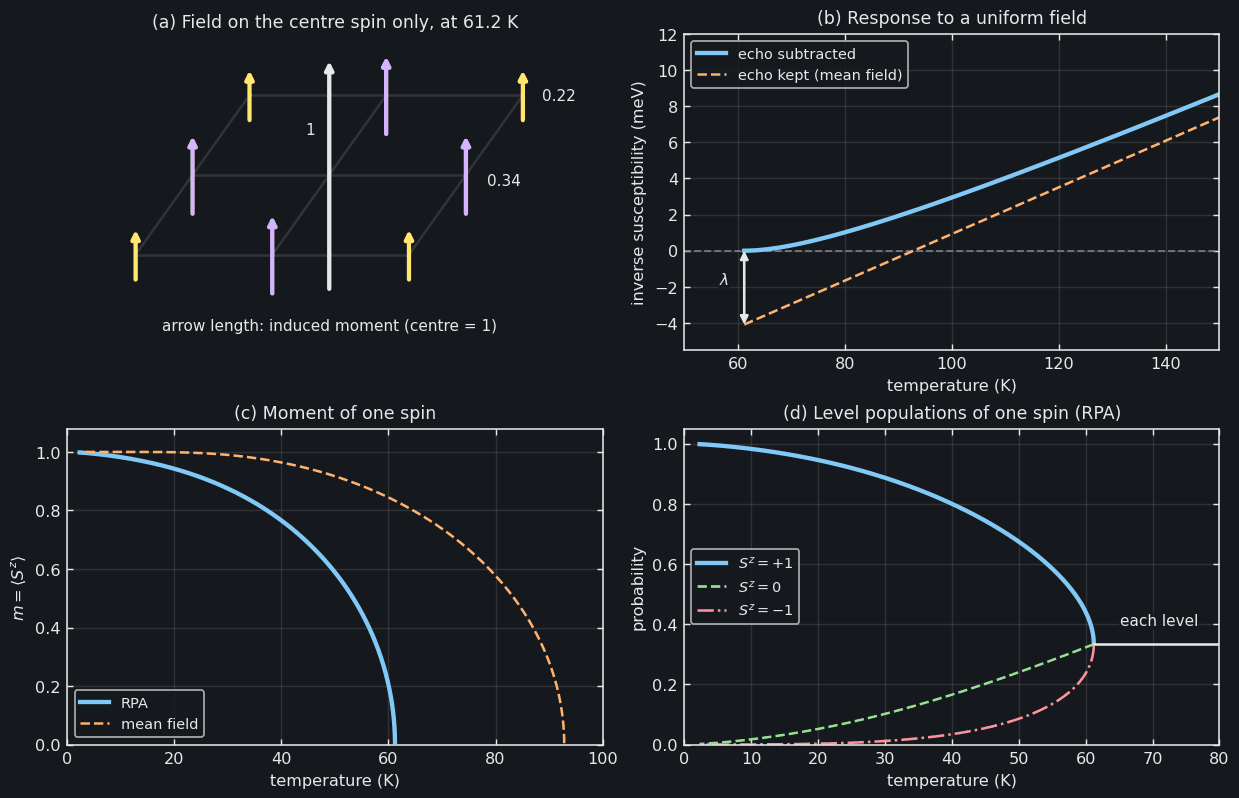

**Need.** A model ferromagnet has spins $S=1$ on a simple cubic lattice, with equal exchange $J$ between nearest neighbours only. In a nitrogen bath at 77 K and without an applied field, each spin must keep a moment $m=\langle S^z\rangle$ of at least 0.8. Choose $J$.

The curves are drawn for $J=2$ meV. Exchange is the only energy scale here, so changing $J$ stretches every temperature axis in proportion. To make the choice, follow one spin as it cools.

**Above the transition.** The spin's three levels are equally populated. Any moment it gains polarizes its neighbours, and their exchange field acts back on it. Panel (a) shows this at the transition: each nearest neighbour (purple) carries 0.34 of the centre moment. There are six of them, two lying outside the drawn plane, so the returned field per unit moment is

$$\lambda = 6\times 2\ \text{meV}\times 0.34\approx 4.1\ \text{meV}.$$

Check it against the double arrow in panel (b). This echo turns with the spin and cannot orient it. Of the full exchange field, $6J=12$ meV per unit moment, only about 7.9 meV is left to produce order. Mean-field theory counts all 12, which is why its transition lies half as high again.

**Below the transition.** The random-phase approximation (RPA) follows the spin into the ordered state. In panel (c), find the temperature $T^*$ at which the solid curve passes $m=0.8$. Placing that point at 77 K requires

$$J_{\min}=2\ \text{meV}\times\frac{77\ \text{K}}{T^*}\approx 4.1\ \text{meV}.$$

The dashed mean-field curve reaches 0.8 near 65 K and would suggest $J\approx2.4$ meV. For that exchange the RPA transition is at $61.2\times1.2\approx73$ K. The bath would be too warm for any order, so the mean-field design loses the whole moment, not a few per cent of it.

**Choice: $J=5$ meV**, about 20% above the minimum. The spin now orders at $61.2\times2.5=153$ K, and the bath corresponds to $77/2.5\approx31$ K on the drawn axes.

Panel (d) shows what the spin is doing there. Read the green and pink curves at 31 K and insert them in

$$m=1-p_0-2p_{-1},$$

where $p_0$ and $p_{-1}$ are the probabilities of $S^z=0$ and $S^z=-1$. The result is $m\approx0.87$, and most of the missing moment comes from the middle level; full reversal is rare.

**Margin.** The moment has 0.07 to spare. The bath could warm by about 15 K, to a little over 90 K, before $m$ fell to 0.8. This margin covers drift in temperature or exchange within the RPA. It does not include the error of the approximation itself, which a comparison with mean-field theory cannot supply.